\section*{Comments on the quadratic growth of residual phosphorus-32}

\paragraph{Beside the formula: what is counted.}
A silicon crystal grown by the float-zone method is doped by neutrons. Silicon-30 captures a neutron, the silicon-31 so formed decays to phosphorus-31, and a second capture turns phosphorus-31 into phosphorus-32. Let $N_{30}$ be the initial number density of silicon-30, and let $S$, $P$ and $Q$ be the densities of silicon-31, phosphorus-31 and phosphorus-32, all zero at $t=0$. The flux $F$ is uniform and constant, and $\sigma_{30}$ and $\sigma_{31}$ are the capture cross-sections of silicon-30 and phosphorus-31, averaged over the neutron spectrum. The mean lives of silicon-31 and phosphorus-32 are $\tau_1$ and $\tau_2$, each equal to the half-life divided by $\ln 2$. Captures by silicon-31 and phosphorus-32 are left out of the model. The claim is
\begin{equation}
Q_2=\frac{1}{2}N_{30}\sigma_{30}\sigma_{31}F^2t^2
\qquad(\tau_1\ll t\ll\tau_2,\ \text{low burnup}).
\label{eq:quad}
\end{equation}
Here $Q_2$ names the quadratic law, and $Q$ the density that the rate equations give at the end of the irradiation.

\paragraph{Beside the product $\sigma F t$: dimensions.}
The rate equations are linear in the nuclide densities, and cross-sections enter them as the rates $\sigma_{30}F$ and $\sigma_{31}F$. One density ratio and four pure numbers therefore suffice:
\begin{equation}
\frac{Q}{N_{30}}=f(u,v,a,b),\quad
u=\sigma_{30}Ft,\quad v=\sigma_{31}Ft,\quad
a=\frac{t}{\tau_1},\quad b=\frac{t}{\tau_2}.
\end{equation}
Dimensional analysis stops here. Low burnup, $u\ll1$ and $v\ll1$, adds that each of the two captures contributes one factor of its small probability, so that
\begin{equation}
Q=\frac{N_{30}uv}{2}\,g(a,b)=Q_2\,g(a,b).
\label{eq:scaling}
\end{equation}
The function $g$ holds all effects of the two decays, and the quadratic law is the statement $g\to1$.

\paragraph{Beside the factor $1/2$: the full time dependence.}
At low burnup the rate equations are
\begin{equation}
\dot S=N_{30}\sigma_{30}F-\frac{S}{\tau_1},\qquad
\dot P=\frac{S}{\tau_1},\qquad
\dot Q=\sigma_{31}FP-\frac{Q}{\tau_2}.
\end{equation}
The first gives $S=N_{30}\sigma_{30}F\tau_1(1-e^{-t/\tau_1})$, and integration of the second gives
\begin{equation}
P(t)=N_{30}\sigma_{30}F\left[t-\tau_1\left(1-e^{-t/\tau_1}\right)\right].
\end{equation}
Phosphorus-32 formed at time $s$ survives to $t$ with probability $e^{-(t-s)/\tau_2}$. With $s=xt$ this yields
\begin{equation}
g=2\int_0^1\left[x-\frac{1-e^{-ax}}{a}\right]e^{-b(1-x)}\,dx,
\label{eq:gint}
\end{equation}
and, for $a\neq b$,
\begin{equation}
g=2\left[\frac1b-\frac{1-e^{-b}}{b^2}-\frac{1-e^{-b}}{ab}
+\frac{e^{-b}-e^{-a}}{a(a-b)}\right].
\label{eq:g}
\end{equation}
The bracket in \eqref{eq:gint} lies between $0$ and $x$, and the exponential factor does not exceed 1. Hence $0<g<2\int_0^1x\,dx=1$: at low burnup the quadratic law is an upper bound for every duration. The factor $1/2$ is the mean of $x$, because phosphorus-31 that grows linearly is present on average at half its final density.

\paragraph{Beside ``long against silicon-31 decay'': the parameter $a$.}
Set $b=0$. Then
\begin{equation}
G(a)=g(a,0)=1-\frac2a+\frac{2(1-e^{-a})}{a^2}
=\int_0^1(1-x)^2\,a\,e^{-ax}\,dx.
\label{eq:G}
\end{equation}
The last form has a direct reading. If a silicon-31 nucleus waits a time $xt$ before it decays, a total time $(1-x)t$ remains for the two captures, one before the wait and one after it. The ordered pair of capture times then has the weight $(1-x)^2t^2/2$, against $t^2/2$ without a wait, and the ratio $(1-x)^2$ is averaged over the exponential distribution of waits. For $a\gg1$,
\begin{equation}
Q\simeq\frac{1}{2}N_{30}\sigma_{30}\sigma_{31}F^2
\left[(t-\tau_1)^2+\tau_1^2\right].
\end{equation}
The correction thus begins with $-2\tau_1/t$, a power of $1/t$ and not an exponential. For small $a$ and $b$, expansion of \eqref{eq:gint} gives
\begin{equation}
g=\frac a3\left[1-\frac{a+b}{4}+\cdots\right],\qquad
Q\simeq\frac{N_{30}\sigma_{30}\sigma_{31}F^2t^3}{6\tau_1}.
\label{eq:cubic}
\end{equation}
The growth is then cubic, since two captures and one decay must all take place within $t$.

\paragraph{Beside ``short against phosphorus-32 decay'': the parameter $b$.}
Let silicon-31 decay at once, $a\to\infty$. The integral becomes
\begin{equation}
H(b)=\frac{2(b-1+e^{-b})}{b^2}=
\begin{cases}
1-b/3+b^2/12-\cdots, & b\ll1,\\
2/b-2/b^2+\cdots, & b\gg1.
\end{cases}
\end{equation}
The coefficient $1/3$ is the mean age of the phosphorus-32 in units of $t$, because the weight $2x$ favours late formation: $2\int_0^1x(1-x)\,dx=1/3$. At long times $Q$ does not level off at low burnup. Its parent still grows, so $Q$ grows linearly. When both $a$ and $b$ are large, \eqref{eq:g} gives
\begin{equation}
Q\simeq N_{30}\sigma_{30}\sigma_{31}F^2\tau_2\,(t-\tau_1-\tau_2),
\label{eq:linear}
\end{equation}
where the delay is the sum of the two mean lives.

\paragraph{Beside the two inequalities together: the window.}
For $a\gg1$ and $b\ll1$, the expansion of \eqref{eq:g} through second order in $1/a$ and $b$ is
\begin{equation}
g=1-\frac2a-\frac b3+\frac2{a^2}+\frac ba+\frac{b^2}{12}+\cdots .
\label{eq:window}
\end{equation}
The first-order terms pull in opposite directions as $t$ changes. Their sum is least when $2\tau_1/t=t/(3\tau_2)$, that is at
\begin{equation}
t_*=\sqrt{6\tau_1\tau_2},\qquad
1-g(t_*)\simeq2\sqrt{\frac{2\tau_1}{3\tau_2}} .
\label{eq:star}
\end{equation}
If each first-order term is to stay below a tolerance $\delta$, the duration must satisfy $2\tau_1/\delta<t<3\delta\tau_2$. This interval is empty unless $\delta>\sqrt{2\tau_1/(3\tau_2)}$. The ratio of the mean lives therefore limits the accuracy of the quadratic law, whatever duration is chosen.

\paragraph{Beside the change of power: crossovers in time.}
Equating neighbouring leading laws, \eqref{eq:cubic} with \eqref{eq:quad} and \eqref{eq:quad} with the leading term of \eqref{eq:linear}, gives
\begin{equation}
t_{3\to2}=3\tau_1,\qquad t_{2\to1}=2\tau_2 .
\end{equation}
At these points the asymptotes meet, but the density lies below them: $G(3)=$ 0.544 and $H(2)=$ 0.568. The local power at constant flux is
\begin{equation}
\frac{d\ln Q}{d\ln t}=2+\frac{d\ln g}{d\ln t}
\simeq2+\frac{2\tau_1}{t}-\frac{t}{3\tau_2}
\end{equation}
to first order inside the window.

\paragraph{Beside ``low burnup'': the flux.}
To isolate depletion, let silicon-31 decay at once and phosphorus-32 not decay. With $\dot N=-\sigma_{30}FN$ for silicon-30 and $\dot P=\sigma_{30}FN-\sigma_{31}FP$, the chain gives, for $u\ne v$,
\begin{equation}
\frac{Q}{N_{30}}=1-\frac{v e^{-u}-u e^{-v}}{v-u}
=\frac{uv}{2}\left[1-\frac{u+v}{3}+\cdots\right].
\label{eq:burn}
\end{equation}
At fixed $t$ both $u$ and $v$ are proportional to $F$, so the $F^2$ law has the relative correction $-(\sigma_{30}+\sigma_{31})Ft/3$. At large exposure $Q$ tends to $N_{30}$ in this model; for $v>u$ the leading deficit is the fraction $v e^{-u}/(v-u)$. The quadratic law meets the saturated value at the fluence
\begin{equation}
(Ft)_c=\sqrt{\frac{2}{\sigma_{30}\sigma_{31}}}.
\end{equation}

\paragraph{Beside the resistivity: eliminating the flux.}
Suppose that the crystal has no other net doping, that radiation damage has been annealed out, and that each phosphorus atom supplies one conduction electron of mobility $\mu$. The target resistivity $\rho$ then fixes the phosphorus density $n$ and the fluence:
\begin{equation}
n=\frac{1}{e\mu\rho}=N_{30}\sigma_{30}Ft .
\label{eq:n}
\end{equation}
This count includes silicon-31 that is still present at shutdown and decays later. Second captures change it by a fraction of at most $v/2$, because $P\le N_{30}\sigma_{30}Fs$ at every time $s$. Substitution in \eqref{eq:scaling} gives
\begin{equation}
Q=\frac{\sigma_{31}}{2N_{30}\sigma_{30}}\,
\frac{g(a,b)}{(e\mu\rho)^2}.
\label{eq:rho}
\end{equation}
At fixed resistivity the factor $t^2$ has gone: a longer irradiation uses a weaker flux. What remains of the duration is $g$, so $Q$ rises as $t$ for $t\ll\tau_1$, falls as $1/t$ for $t\gg\tau_2$, and has a maximum near $t_*$ when $\tau_1\ll\tau_2$. The duration that suits the quadratic law best is also the one that leaves the most phosphorus-32 at shutdown.

At fixed duration and mobility, halving $\rho$ multiplies $Q$ by 4. After shutdown $Q$ decays exponentially, so the crystal of half the resistivity needs two more phosphorus-32 half-lives to reach the same residual density.

\paragraph{Beside the numbers: 30 ohm cm and 1 day.}
The following values belong to a model crystal. Its assumed parameters are an atomic density of 5 × 10²² cm$^{-3}$, a silicon-30 fraction of 0.03, cross-sections $\sigma_{30}=$ 10⁻²⁵ cm$^2$ and $\sigma_{31}=$ 2 × 10⁻²⁵ cm$^2$, half-lives of 0.11 day for silicon-31 and 14 days for phosphorus-32, and an electron mobility of 1400 cm$^2$\,V$^{-1}$\,s$^{-1}$.

Equation \eqref{eq:n} gives $n=$ 1.49 × 10¹⁴ cm$^{-3}$, a fluence of 9.91 × 10¹⁷ cm$^{-2}$ and a flux of 1.15 × 10¹³ cm$^{-2}$\,s$^{-1}$. The decay parameters are $a=$ 6.30 and $b=$ 0.0495. The results at shutdown are:

\begin{center}
\begin{tabular}{ll}
quadratic law $Q_2$ & 1.47 × 10⁷ cm$^{-3}$\\
factor $g$ from \eqref{eq:g} & 0.722\\
first-order estimate $1-2/a-b/3$ & 0.666\\
second-order estimate \eqref{eq:window} & 0.725\\
phosphorus-32 density $Q$ & 1.06 × 10⁷ cm$^{-3}$\\
activity $Q/\tau_2$ & 6.09 decays per second and cm$^3$
\end{tabular}
\end{center}

The quadratic law exceeds $Q$ by 38.5\%. The silicon-31 term $2/a=$ 0.317 outweighs the phosphorus-32 term $b/3=$ 0.0165, so the delay before phosphorus-31 appears is the main cause. At shutdown a fraction 0.158 of the future dopant is still silicon-31.

The crossovers lie at $3\tau_1=$ 0.476 days and $2\tau_2=$ 40.4 days, with the chosen duration between them. The local power of $t$ at constant flux is 2.28, between the cubic and quadratic values. The estimate \eqref{eq:star} gives $t_*=$ 4.39 days; numerical maximisation of $g$ gives 4.46 days and $g=$ 0.868. Even there the quadratic law is too high by 15.1\%.

The factor $g=Q/Q_2$ is plotted against the duration $t$ at low burnup, with the half-lives fixed at 0.11 day for silicon-31 and 14 days for phosphorus-32, together with the single-decay factors $G(a)$ and $H(b)$. The full curve follows $G$ at short durations and $H$ at long ones. Between them it has a maximum close to $t_*$, which stays visibly below the value 1 of the quadratic law.

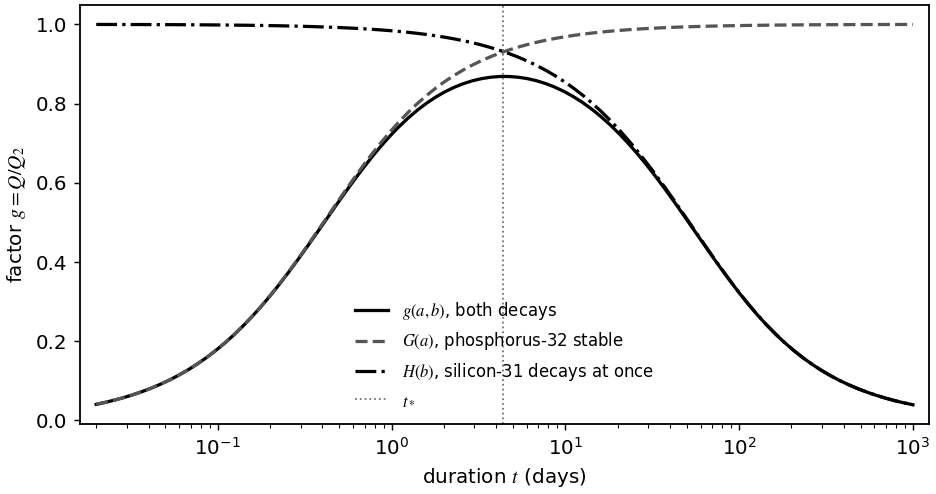

Burnup enters at another scale. The relative correction $(u+v)/3$ is 9.91 × 10⁻⁸, and the fluence is 9.91 × 10⁻⁸ of the crossover fluence 1.00 × 10²⁵ cm$^{-2}$. For this model crystal the correction to make is therefore the factor $g$, and within $g$ first of all the silicon-31 delay.